# Thermal time constant and gain of a radiatively heated wafer

## Model and conventions

- The wafer has thickness $d$, density $\rho$ and specific heat $c$. Its temperature $T$ is uniform.
- Both faces are open. Edge loss, gas cooling and contact with the support are left out.
- Both faces are opaque and grey, with the same constant emissivity $\varepsilon$.
- $q$ is the absorbed heater power per unit plan area, summed over both faces. Plan area $A$ means the area of one face.
- The surroundings are cold: apart from the heater's, no radiation reaches the wafer.
- Subscript 0 marks the steady operating point. Small changes are $\theta=T-T_0$ and $u=q-q_0$.
- The gain is $K=\theta/u$ after settling. The time constant is $\tau$.

Setting: a model of a silicon carbide wafer in activation annealing, 350 µm thick, at 1900 K. Assumed parameters: $\rho$ = 3200 kg/m³, $c$ = 1300 J/(kg K), $\varepsilon$ = 0.8. All results below belong to this model.

The heat capacity per plan area is $C=\rho c d$ = 1456 J/(m² K).

## Wrong attempt (contains an error)

The heater power is counted per unit plan area, so the loss is written for that same area:

$$P_{\text{loss}}=A\,\varepsilon\sigma T^4 .$$

Dividing the energy balance by $A$:

$$C\frac{dT}{dt}=q-\varepsilon\sigma T^4 .$$

Linearise about $T_0$:

$$C\frac{d\theta}{dt}=u-4\varepsilon\sigma T_0^3\,\theta .$$

Read off the wrong results, marked w:

$$\tau_w=\frac{\rho c d}{4\varepsilon\sigma T_0^3},\qquad K_w=\frac{1}{4\varepsilon\sigma T_0^3}.$$

In the setting this gives $\tau_w$ = 1.17 s and $K_w$ = 8.03 K per W/cm². **Both values are wrong.**

## Symptom

Replace the heater by a closed chamber whose walls are black and all at $T_w$.

1. Each face receives black-body radiation at $T_w$.
2. By Kirchhoff's law a grey face absorbs $\varepsilon\sigma T_w^4$ per unit area.
3. Two open faces absorb $q=2\varepsilon\sigma T_w^4$ per unit plan area.
4. The wrong balance then has its steady state at

$$\varepsilon\sigma T^4=2\varepsilon\sigma T_w^4\quad\Rightarrow\quad T=2^{1/4}\,T_w .$$

With walls at 1900 K the wafer would settle at 2259 K. A passive body would heat itself above its isothermal surroundings, with no work done. This contradicts the second law, so the balance is wrong.

## Faulty line

The fault is $P_{\text{loss}}=A\,\varepsilon\sigma T^4$. Plan area is the reference area for $q$; the radiating area is twice the plan area. The line must read

$$P_{\text{loss}}=2\varepsilon\sigma T^4 A .$$

The chamber test now gives $2\varepsilon\sigma T^4=2\varepsilon\sigma T_w^4$, hence $T=T_w$, as equilibrium demands.

## Mended derivation

**Balance.**

$$\rho c d\,\frac{dT}{dt}=q-2\varepsilon\sigma T^4 .$$

**Operating point.** Setting $dT/dt=0$ gives

$$q_0=2\varepsilon\sigma T_0^4 .$$

**Linearisation.** To first order, $T^4= T_0^4+4T_0^3\theta$. The steady terms cancel:

$$\rho c d\,\frac{d\theta}{dt}=u-8\varepsilon\sigma T_0^3\,\theta .$$

**Step response.** For a constant $u$ applied at $t=0$, with $\theta(0)=0$:

$$\theta(t)=K u\left(1-e^{-t/\tau}\right),$$

$$\boxed{\tau=\frac{\rho c d}{8\varepsilon\sigma T_0^3},\qquad K=\frac{1}{8\varepsilon\sigma T_0^3}=\frac{T_0}{4q_0}}$$

The last form of $K$ follows by inserting $q_0$.

**Scaling.** At fixed $\varepsilon$, $K\propto T_0^{-3}$. If $\rho c d$ is fixed as well, $\tau\propto T_0^{-3}$.

## Check against the full equation

Hold $q=q_0$ and start the wafer slightly hot, at $\theta_0$ above $T_0$. Separate variables with $x=T/T_0$. The time for the excess to fall from $\theta_0$ to $\theta_0/e$ is

$$t_e=\frac{\rho c d}{2\varepsilon\sigma T_0^3}\int_{1+\theta_0/(eT_0)}^{1+\theta_0/T_0}\frac{dx}{x^4-1}.$$

For $\theta_0$ = 20 K this gives $t_e$ = 0.579 s. The linear result is $\tau$ = 0.585 s, which differs from $t_e$ by 1.0 %. The wrong value $\tau_w$ is 2.02 times $t_e$.

## Size of the error in the setting

| Quantity | One face (wrong) | Two faces |
|---|---|---|
| Holding flux $q_0$, W/cm² | 59.1 | 118 |
| Time constant, s | 1.17 | 0.585 |
| Gain, K per W/cm² | 8.03 | 4.02 |
| Settled rise for a step of 2 W/cm², K | 16.1 | 8.03 |

The slip halves the holding flux and doubles both the time constant and the gain.

By the $T_0^{-3}$ law, at fixed $\varepsilon$ and $\rho c d$, $\tau_w$ is the correct time constant of a wafer at $T_0/2^{1/3}$ = 1508 K. In $\tau$, the slip therefore equals a temperature error of 392 K.

## Where the slip hides

**Initial slope.** Just after a step,

$$\left.\frac{d\theta}{dt}\right|_{0}=\frac{K u}{\tau}=\frac{u}{\rho c d}.$$

The number of faces drops out, so the initial slope cannot reveal the slip.

**Later times.** Since $\tau_w$ is twice $\tau$ and $K_w$ is twice $K$, the ratio of the wrong to the correct predicted rise is

$$\frac{\theta_w}{\theta}=\frac{2\left(1-e^{-t/2\tau}\right)}{1-e^{-t/\tau}}=\frac{2}{1+e^{-t/2\tau}} .$$

It grows from one at the start to two after settling. At $t=\tau$ it is 1.24.

**Relative gain.** In both versions the loss is proportional to $T^4$, so both give

$$\frac{\theta}{T_0}=\frac14\,\frac{u}{q_0},$$

each with its own $q_0$. If $q_0$ is measured as absorbed flux, $K=T_0/(4q_0)$ needs no face count. If $q_0$ is computed from $\varepsilon$ and $T_0$, the face count enters and the slip doubles $K$.

**Consequence for identification.** A step record that covers the initial slope alone fixes $\rho c d$. To separate $K$ from $\tau$ by the step record alone, without a measured $q_0$, the record must extend into the bend of the exponential.

The plot below shows the linear step response $\theta(t)$ in the setting, at $T_0$ = 1900 K and for a step of 2 W/cm², as predicted with one and with two radiating faces. Both curves leave the origin with the same slope and separate as they bend. The two-face curve settles at 8.03 K, half the rise that the wrong balance predicts.

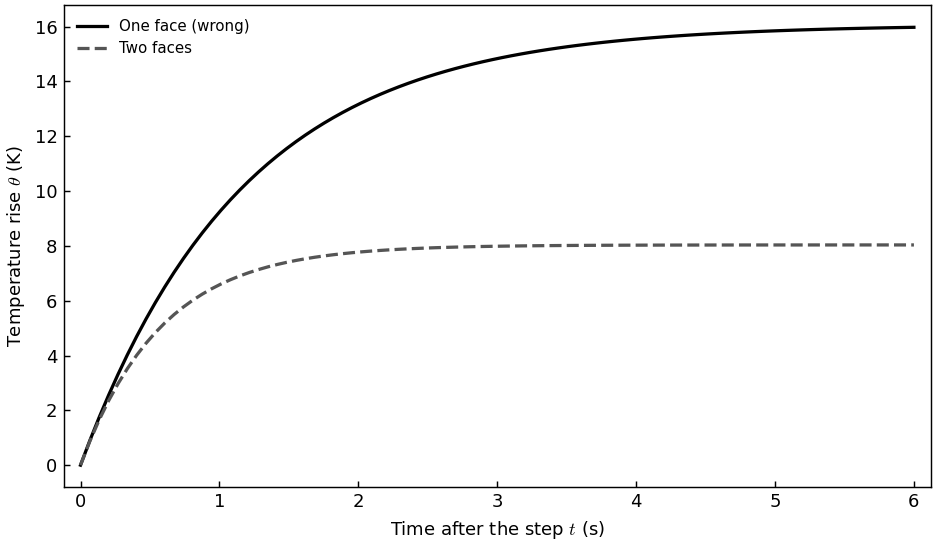

